\section*{Mirror equivalence of a forksheet and a double-width gate-all-around sheet}

A forksheet transistor has a gate on the top, the bottom and one side edge of its channel sheet; the other side edge touches a dielectric wall. A gate-all-around sheet has a gate on all four edges of its cross-section. If the electric field normal to the wall vanishes at the wall, a forksheet of effective width $W$ has the same electrostatic scale length as a gate-all-around sheet of effective width $2W$ and equal effective thickness $T$:
\begin{equation}
\frac{1}{\lambda^2}=\left(\frac{\pi}{T}\right)^2+\left(\frac{\pi}{2W}\right)^2 .
\label{eq:result}
\end{equation}
Two derivations follow. The first solves both sheets by separation of variables. The second mirrors the forksheet and bounds the decay of its potential from both sides, without a series.

\subsection*{Model and conventions}

Let $x$ run along the channel from its entrance at $x=0$, $y$ across the width and $z$ through the thickness. The forksheet occupies $0<y<W$, $0<z<T$, with the wall at $y=0$. The effective edges are the planes on which the potential equals the effective gate potential $V_g$, which includes the work-function difference. They lie outside the physical sheet by a distance $d$ at each gated surface, and the permittivity $\varepsilon$ is taken as uniform inside them. A sheet of physical thickness $T_s$ and width $W_s$ therefore has
\begin{equation}
T=T_s+2d,\qquad W=W_s+d
\label{eq:edges}
\end{equation}
as a forksheet. A gate-all-around sheet of physical width $2W_s$ has the effective width $2W_s+2d=2W$, so the doubling holds for physical and effective widths alike.

The charge density $\rho(y,z)$ is taken as fixed and independent of $x$. The potential $\Phi$ obeys $\nabla^2\Phi=-\rho/\varepsilon$. Far from the entrance it tends to a long-channel solution $\Phi_0(y,z)$ with the same charge, gate potential and wall condition. The difference $\varphi=\Phi-\Phi_0$ then satisfies
\begin{equation}
\nabla^2\varphi=0,\qquad
\varphi=0\ \text{at}\ y=W,\ z=0,\ z=T,\qquad
\frac{\partial\varphi}{\partial y}=0\ \text{at}\ y=0 .
\label{eq:problem}
\end{equation}
At the entrance $\varphi(0,y,z)=f(y,z)$, where $f$ is smooth and obeys the same side conditions. The channel is long enough to be treated as semi-infinite, and $\varphi$ and its gradient tend to zero as $x\to\infty$.

The scale length $\lambda$ is the largest decay length that $\varphi$ can have, with the convention that the decay is written $e^{-x/\lambda}$. Neither $\rho$ nor $V_g$ appears in \eqref{eq:problem}, so $\lambda$ depends on neither.

\subsection*{First derivation: separation of variables}

\paragraph{The forksheet.} Insert $\varphi=X(x)Y(y)Z(z)$ into Laplace's equation and divide by the product:
\begin{equation}
\frac{X''}{X}+\frac{Y''}{Y}+\frac{Z''}{Z}=0 .
\end{equation}
Each term depends on a different coordinate, so each is a constant. Write $Y''=-\alpha^2Y$ and $Z''=-\beta^2Z$; then $X''=(\alpha^2+\beta^2)X$.

Across the thickness, $Z(0)=0$ selects $\sin\beta z$, and $Z(T)=0$ requires
\begin{equation}
\beta_n=\frac{n\pi}{T},\qquad n=1,2,3,\dots
\end{equation}
Across the width, $Y'(0)=0$ selects $\cos\alpha y$, and $Y(W)=0$ requires $\cos\alpha W=0$:
\begin{equation}
\alpha_m=\frac{(2m+1)\pi}{2W},\qquad m=0,1,2,\dots
\label{eq:alpha}
\end{equation}
The lowest width mode is a quarter of a cosine period: flat at the wall and zero at the gate.

By the Sturm--Liouville theorem each family is complete on its interval, so $f$ can be expanded in their products. Keeping the decaying solution for $X$ gives
\begin{equation}
\varphi=\sum_{m=0}^{\infty}\sum_{n=1}^{\infty}A_{mn}\cos(\alpha_m y)\sin(\beta_n z)\,e^{-\kappa_{mn}x},
\qquad \kappa_{mn}^2=\alpha_m^2+\beta_n^2 .
\label{eq:series}
\end{equation}
The squares of the cosine and sine integrate to $W/2$ and $T/2$, so
\begin{equation}
A_{mn}=\frac{4}{WT}\int_0^T\!\!\int_0^W f(y,z)\cos(\alpha_m y)\sin(\beta_n z)\,dy\,dz .
\end{equation}
No second solution exists. The difference $\delta$ of two solutions vanishes at the entrance and at the gates, and its normal derivative vanishes at the wall. Green's first identity then gives $\int|\nabla\delta|^2dV=0$, hence $\delta=0$.

The smallest decay constant in \eqref{eq:series} belongs to $m=0$, $n=1$:
\begin{equation}
\kappa_{01}^2=\left(\frac{\pi}{2W}\right)^2+\left(\frac{\pi}{T}\right)^2 .
\end{equation}
Its mode $\cos(\pi y/2W)\sin(\pi z/T)$ is positive inside the cross-section. Any nonzero entrance profile that does not change sign therefore has $A_{01}\neq0$. As an example, the profile
\begin{equation}
f=4V_0\left(1-\frac{y^2}{W^2}\right)\frac{z}{T}\left(1-\frac{z}{T}\right),
\end{equation}
whose peak is $V_0$, gives
\begin{equation}
A_{01}=\frac{2^{10}}{\pi^6}\,V_0 ,
\end{equation}
which is 1.07 times $V_0$. The slowest mode is thus present, and $\lambda=1/\kappa_{01}$ is \eqref{eq:result}.

\paragraph{The gate-all-around sheet.} Let the double-width sheet occupy $-W<y<W$, with $\varphi=0$ on all four edges. The thickness modes are unchanged. The width modes that vanish at both $y=-W$ and $y=W$ are
\begin{equation}
Y_p=\sin\frac{p\pi(y+W)}{2W},\qquad \alpha_p=\frac{p\pi}{2W},\qquad p=1,2,3,\dots
\end{equation}
For odd $p=2m+1$ they are even in $y$ and have the constants \eqref{eq:alpha} of the forksheet. For even $p$ they are odd in $y$ and vanish at $y=0$; the forksheet lacks them. The smallest constant has $p=1$, which belongs to the shared set. The two scale lengths are therefore equal.

\subsection*{Second derivation: mirror and energy bounds}

\paragraph{Step 1: mirror the forksheet.} Extend a forksheet potential to negative $y$ by
\begin{equation}
\tilde\varphi(x,y,z)=\varphi(x,|y|,z),\qquad -W<y<W .
\end{equation}
The extension is continuous at $y=0$. Its slope there is $\partial\varphi/\partial y$ on the right and $-\partial\varphi/\partial y$ on the left, a jump of $2\,\partial\varphi/\partial y$. The wall condition makes this jump zero, so the plane $y=0$ carries no sheet charge and $\tilde\varphi$ satisfies Laplace's equation across it. Since $\tilde\varphi$ vanishes at $y=\pm W$, $z=0$ and $z=T$, it is a potential of the gate-all-around sheet of width $2W$.

Conversely, a gate-all-around potential that is even in $y$ has zero slope at $y=0$, and its right half is a forksheet potential. Forksheet potentials and even potentials of the double-width sheet thus correspond one to one, with the same dependence on $x$. It remains to find the slowest decay in the double-width sheet and to show that an even potential has it.

\paragraph{Step 2: a lower bound on the potential.} Drop the tilde and let $\Omega$ be the double-width cross-section. Let $\nabla_t$ denote the gradient in $y$ and $z$, and define
\begin{equation}
\psi=\cos\frac{\pi y}{2W}\,\sin\frac{\pi z}{T},\qquad
\kappa^2=\left(\frac{\pi}{T}\right)^2+\left(\frac{\pi}{2W}\right)^2 .
\end{equation}
Differentiation shows $\nabla_t^2\psi=-\kappa^2\psi$. Moreover, $\psi$ is positive inside $\Omega$ and zero on its edges. For any gate-all-around potential, even or not, form the weighted average
\begin{equation}
a(x)=\int_\Omega\psi\,\varphi\,dA .
\end{equation}
Laplace's equation and Green's second identity, whose edge terms vanish because $\varphi=\psi=0$ there, give
\begin{equation}
a''=-\int_\Omega\psi\,\nabla_t^2\varphi\,dA=-\int_\Omega\varphi\,\nabla_t^2\psi\,dA=\kappa^2a .
\label{eq:a}
\end{equation}
Since $a\to0$ at large $x$, $a(x)=a(0)e^{-\kappa x}$.

Measure the size of the potential by $M(x)=\left(\int_\Omega\varphi^2dA\right)^{1/2}$. With $\int_\Omega\psi^2dA=WT/2$, the Schwarz inequality $|a|\le M\sqrt{WT/2}$ yields
\begin{equation}
M(x)\ \ge\ \sqrt{\frac{2}{WT}}\;|a(0)|\,e^{-\kappa x} .
\label{eq:lower}
\end{equation}

\paragraph{Step 3: an inequality for the transverse field.} At fixed $x>0$ write $\varphi=\psi g$. Odd reflection at the gated edges continues $\varphi$ smoothly past edges and corners, so $g$ stays finite there. Expanding the square and using $\nabla_t^2\psi=-\kappa^2\psi$ gives
\begin{equation}
|\nabla_t\varphi|^2=\nabla_t\!\cdot\!\left(g^2\psi\nabla_t\psi\right)+\kappa^2\varphi^2+\psi^2|\nabla_t g|^2 .
\end{equation}
The divergence integrates to zero because $\psi=0$ on the edges. Hence
\begin{equation}
\int_\Omega|\nabla_t\varphi|^2dA=\kappa^2\!\int_\Omega\varphi^2dA+\int_\Omega\psi^2|\nabla_t g|^2dA\ \ge\ \kappa^2M^2 .
\label{eq:poincare}
\end{equation}

\paragraph{Step 4: an upper bound on the potential.} Let $N=M^2$ and $\varphi_x=\partial\varphi/\partial x$. Then $N'=2\int_\Omega\varphi\varphi_x\,dA$. A second differentiation, Laplace's equation and one integration by parts give
\begin{equation}
N''=2\int_\Omega\varphi_x^2\,dA+2\int_\Omega|\nabla_t\varphi|^2dA .
\end{equation}
The Schwarz inequality gives $N'^2\le4N\int_\Omega\varphi_x^2dA$. Where $M>0$ it follows that
\begin{equation}
M''=\frac{N''}{2M}-\frac{N'^2}{4M^3}\ \ge\ \frac{1}{M}\int_\Omega|\nabla_t\varphi|^2dA\ \ge\ \kappa^2M .
\label{eq:M}
\end{equation}
Compare $M$ with the exponential of equal initial value by setting $D=M-M(0)e^{-\kappa x}$. This difference is zero at $x=0$ and tends to zero at large $x$. If it were positive anywhere, it would have a positive maximum, where $D''\le0$. At that point $M>0$, and \eqref{eq:M} gives $D''\ge\kappa^2D>0$, a contradiction. Therefore
\begin{equation}
M(x)\ \le\ M(0)\,e^{-\kappa x} .
\label{eq:upper}
\end{equation}

\paragraph{Step 5: combine.} By \eqref{eq:upper} no potential of the double-width sheet decays more slowly than $e^{-\kappa x}$. By \eqref{eq:lower} every potential with $a(0)\ne0$ decays no faster. A nonzero mirrored entrance profile of one sign is even and has $a(0)\ne0$, because $\psi>0$. The rate $\kappa$ is thus reached by even potentials, which are the forksheet potentials of Step 1. Both devices have $\lambda=1/\kappa$, which is \eqref{eq:result}.

\subsection*{Numbers for an example sheet}

Take a sheet 7~nm thick and 40~nm wide, with an assumed edge displacement $d$ of 2~nm. From \eqref{eq:edges}, the forksheet has $T$ equal to 11~nm and $W$ equal to 42~nm. A gate-all-around sheet of the same physical width has the effective width $W_s+2d$, which replaces $2W$ in \eqref{eq:result}. The model gives:

\begin{center}
\begin{tabular}{lcc}
Device & Physical width (nm) & $\lambda$ (nm)\\
\hline
Forksheet & 40 & 3.472\\
Gate-all-around, double width & 80 & 3.472\\
Gate-all-around, equal width & 40 & 3.397
\end{tabular}
\end{center}

Replacing the gate on one side edge by the wall lengthens $\lambda$ by 2.2\,\%. The width term supplies 1.7\,\% of $1/\lambda^2$ in the forksheet; the thickness term supplies the rest.

The plot below shows $\lambda$ against the physical width $W_s$ for the forksheet and the gate-all-around sheet of equal width, with the thickness held at 7~nm and $d$ at 2~nm. Both curves rise toward the wide-sheet limit $T/\pi$, and the penalty for replacing one side gate by the wall shrinks as the sheet widens.

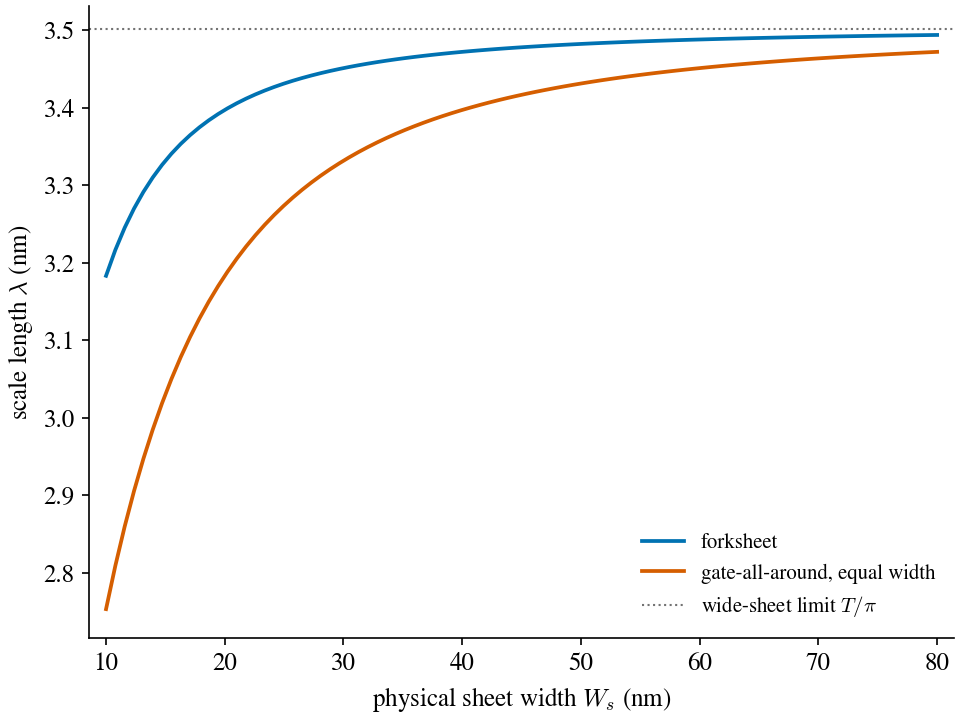

The loss can be recovered by thinning the forksheet. Setting its $\lambda$ equal to the value $\lambda_G$ of the equal-width gate-all-around sheet gives the required effective thickness
\begin{equation}
T'=\pi\left[\frac{1}{\lambda_G^2}-\left(\frac{\pi}{2W}\right)^2\right]^{-1/2}.
\end{equation}
With $d$ unchanged, the physical thickness becomes 6.76~nm, a reduction of 0.24~nm.

\subsection*{What each route assumes}

\paragraph{Both routes.} They share the premises of the model: uniform permittivity within the effective edges, charge independent of $x$, fixed potential on the gated edges, zero normal field at the wall, and a semi-infinite channel.

\paragraph{Separation of variables.} This route needs a rectangular cross-section, so that the side conditions separate, and it uses the completeness of the sine and cosine families. In return it gives every mode and its amplitude.

\paragraph{Mirror and energy bounds.} This route needs no completeness theorem. Step 1 uses a flat wall but not the rectangular shape: the mirror correspondence holds for any cross-section that lies entirely on one side of the wall's plane and is bounded by the flat wall and gated edges. The rectangle enters in Step 2 through the explicit function $\psi$. The route gives the slowest decay rate but not the higher modes.

\paragraph{The wall condition.} Its role shows when it is relaxed. Let field leak into the wall according to $\partial\varphi/\partial y=b\varphi$ at $y=0$, with a constant $b>0$. The width mode becomes $\cos\alpha y+(b/\alpha)\sin\alpha y$, and its zero at $y=W$ requires
\begin{equation}
\tan\alpha W=-\frac{\alpha}{b} .
\end{equation}
For $0<\alpha W\le\pi/2$ there is no solution. Between $\pi/2$ and $\pi$ the left side rises from $-\infty$ to zero while the right side falls from one negative value to another, so there is one solution. The lowest $\alpha$ thus lies between $\pi/(2W)$ and $\pi/W$. The scale length of the leaky forksheet lies between those of gate-all-around sheets of effective widths $W$ and $2W$, and it reaches the double-width value in the limit $b\to0$.